\section*{Iron on two sites: the segregation coefficient}

\textbf{Student:} Iron is shared between a silicon wafer, phase 1, and a liquid Al--Si back layer, phase 2, at $800\,^{\circ}$C. The claim is that at equilibrium
\begin{equation}
k=\frac{C_2}{C_1}=k_0,\qquad k_0=\frac{N_2}{N_1}\exp\!\left(\frac{g_1-g_2}{k_BT}\right),
\label{eq:general}
\end{equation}
whatever the contamination level, while both phases are dilute. Why can't more iron crowd the layer and change the ratio?

\textbf{Lecturer:} Test it on two sites, one in each phase. Let $C_i$ be iron atoms per volume and $N_i$ sites per volume, so $C_i=N_if_i$ with $f_i$ the mean occupancy of a site. Let $g_i$ be the free energy of putting an iron atom on one given site of phase $i$, counted from a common reference state. The choice among sites is left out of $g_i$.

The premises are that the $g_i$ are constants at fixed temperature, pressure and host composition, that a site holds at most one iron atom, and that no further phase forms. An iron reservoir with chemical potential $\mu$, counted from the same reference, sets the contamination level. Write
\begin{equation}
\lambda=e^{\mu/k_BT},\qquad a_i=e^{-g_i/k_BT},\qquad x=\frac{a_2}{a_1}=e^{(g_1-g_2)/k_BT}.
\end{equation}
The pair of sites has four states: empty, with weight $1$; iron in the wafer, $\lambda a_1$; iron in the layer, $\lambda a_2$; iron on both, $\lambda^2a_1a_2$.

Strike out the fourth state for now. Then
\begin{equation}
f_i=\frac{\lambda a_i}{1+\lambda a_1+\lambda a_2},\qquad \frac{f_2}{f_1}=x,\qquad k=\frac{N_2f_2}{N_1f_1}=k_0 .
\end{equation}
The reservoir variable $\lambda$ has cancelled. This three-state model gives \eqref{eq:general} exactly, at every $\lambda$.

\textbf{Student:} You struck out the very state I was worried about. Two iron atoms present at once is what contamination means.

\textbf{Lecturer:} Then restore it. The sum of weights factorises into $(1+\lambda a_1)(1+\lambda a_2)$, and
\begin{equation}
f_i=\frac{\lambda a_i}{1+\lambda a_i},\qquad \frac{f_i}{1-f_i}=\lambda a_i .
\label{eq:odds}
\end{equation}
Dividing the second relation for $i=2$ by that for $i=1$ gives
\begin{equation}
k=k_0\,\frac{1-f_2}{1-f_1},\qquad f_2=\frac{x f_1}{1+(x-1)f_1}.
\label{eq:full}
\end{equation}
Your crowding is the factor $(1-f_2)/(1-f_1)$. It tends to 1 when both occupancies tend to zero, and $k$ then loses its dependence on the contamination level.

\textbf{Student:} That is still two sites. A wafer has many more.

\textbf{Lecturer:} Each further site multiplies the sum of weights by another factor $1+\lambda a_i$. The occupancies in \eqref{eq:odds} stay the same, and so does \eqref{eq:full}.

\textbf{Student:} And where are the equal chemical potentials?

\textbf{Lecturer:} Take the logarithm of \eqref{eq:odds}:
\begin{equation}
\mu=g_i+k_BT\ln\frac{f_i}{1-f_i}\;\longrightarrow\; g_i+k_BT\ln\frac{C_i}{N_i}\qquad(f_i\ll1).
\label{eq:mu}
\end{equation}
Both sites share one $\mu$. Equating the dilute forms for $i=1$ and $i=2$ gives
\begin{equation}
k_BT\ln\frac{C_2/N_2}{C_1/N_1}=g_1-g_2,
\end{equation}
which is \eqref{eq:general}.

\textbf{Student:} Put numbers in.

\textbf{Lecturer:} I assume $N_1=5 \times 10^{22}$ cm$^{-3}$, $N_2=5.5 \times 10^{22}$ cm$^{-3}$ and $g_1-g_2=1.2$ eV, so the results belong to the model. At $T=1073.15$ K they give $x=4.32 \times 10^{5}$ and $k_0=4.75 \times 10^{5}$. Equation \eqref{eq:full} then yields, for three chosen wafer concentrations:

\begin{center}
\begin{tabular}{lllll}
\hline
$C_1$ (cm$^{-3}$) & $f_1$ & $f_2$ & $k$ & $k/k_0$\\
\hline
$10^{12}$ & $2.00 \times 10^{-11}$ & $8.64 \times 10^{-6}$ & $4.75 \times 10^{5}$ & $0.99999$\\
$10^{14}$ & $2.00 \times 10^{-9}$ & $8.63 \times 10^{-4}$ & $4.75 \times 10^{5}$ & $0.99914$\\
$10^{17}$ & $2.00 \times 10^{-6}$ & $0.464$ & $2.55 \times 10^{5}$ & $0.53647$\\
\hline
\end{tabular}
\end{center}

\textbf{Student:} The last row contradicts you. The wafer occupancy is $2.00 \times 10^{-6}$, which is dilute, yet $k$ has dropped.

\textbf{Lecturer:} The layer occupancy in that row is $0.464$, which is not dilute. Equation \eqref{eq:general} needs both phases dilute. With $x>1$ the layer has the larger occupancy, so it sets the stricter condition.

This stricter condition is illustrated by plotting $k/k_0$ from \eqref{eq:full} and both occupancies against $C_1$, with $T=1073.15$ K, $N_1=5 \times 10^{22}$ cm$^{-3}$ and $g_1-g_2=1.2$ eV held fixed. The ratio falls as the layer fills, while the wafer occupancy stays close to zero over the whole range.

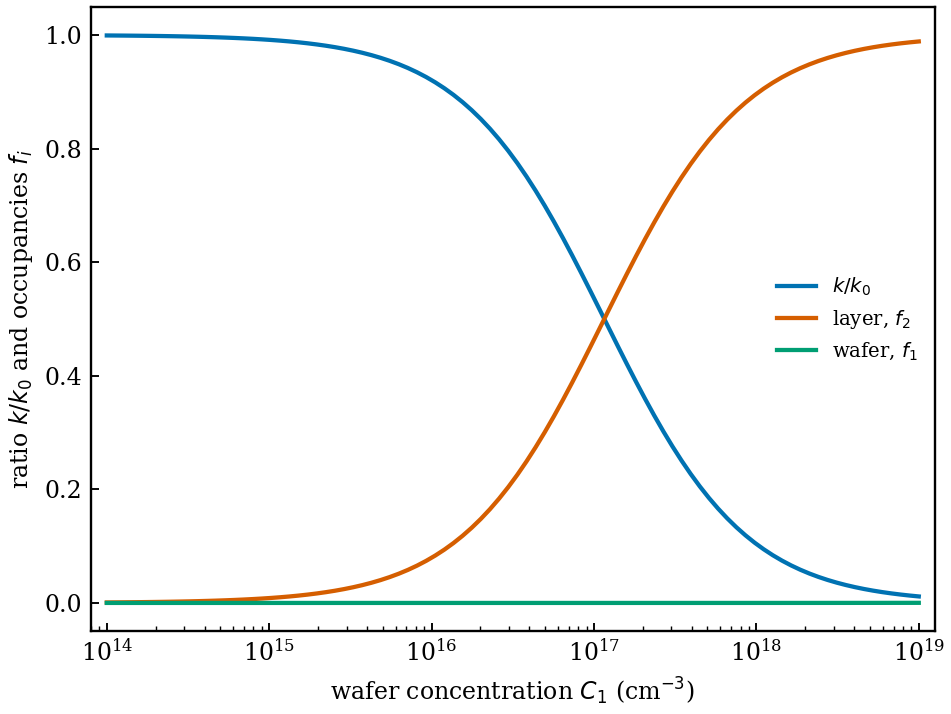

\textbf{Student:} One last objection: a liquid has no lattice sites, so $N_2$ is arbitrary.

\textbf{Lecturer:} In the dilute formula it is a counting convention. Replace $N_2$ by $N_2'$. At given $C_2$ the chemical potential must stay the same, so \eqref{eq:mu} requires
\begin{equation}
g_2'=g_2+k_BT\ln\frac{N_2'}{N_2}.
\end{equation}
Then
\begin{equation}
\frac{N_2'}{N_1}\,e^{(g_1-g_2')/k_BT}=\frac{N_2'}{N_1}\,\frac{N_2}{N_2'}\,e^{(g_1-g_2)/k_BT}=k_0 .
\end{equation}
The prefactor and the exponent shift together, and $k_0$ is unchanged. A value of $g_2$ therefore has a meaning together with the $N_2$ for which it was defined.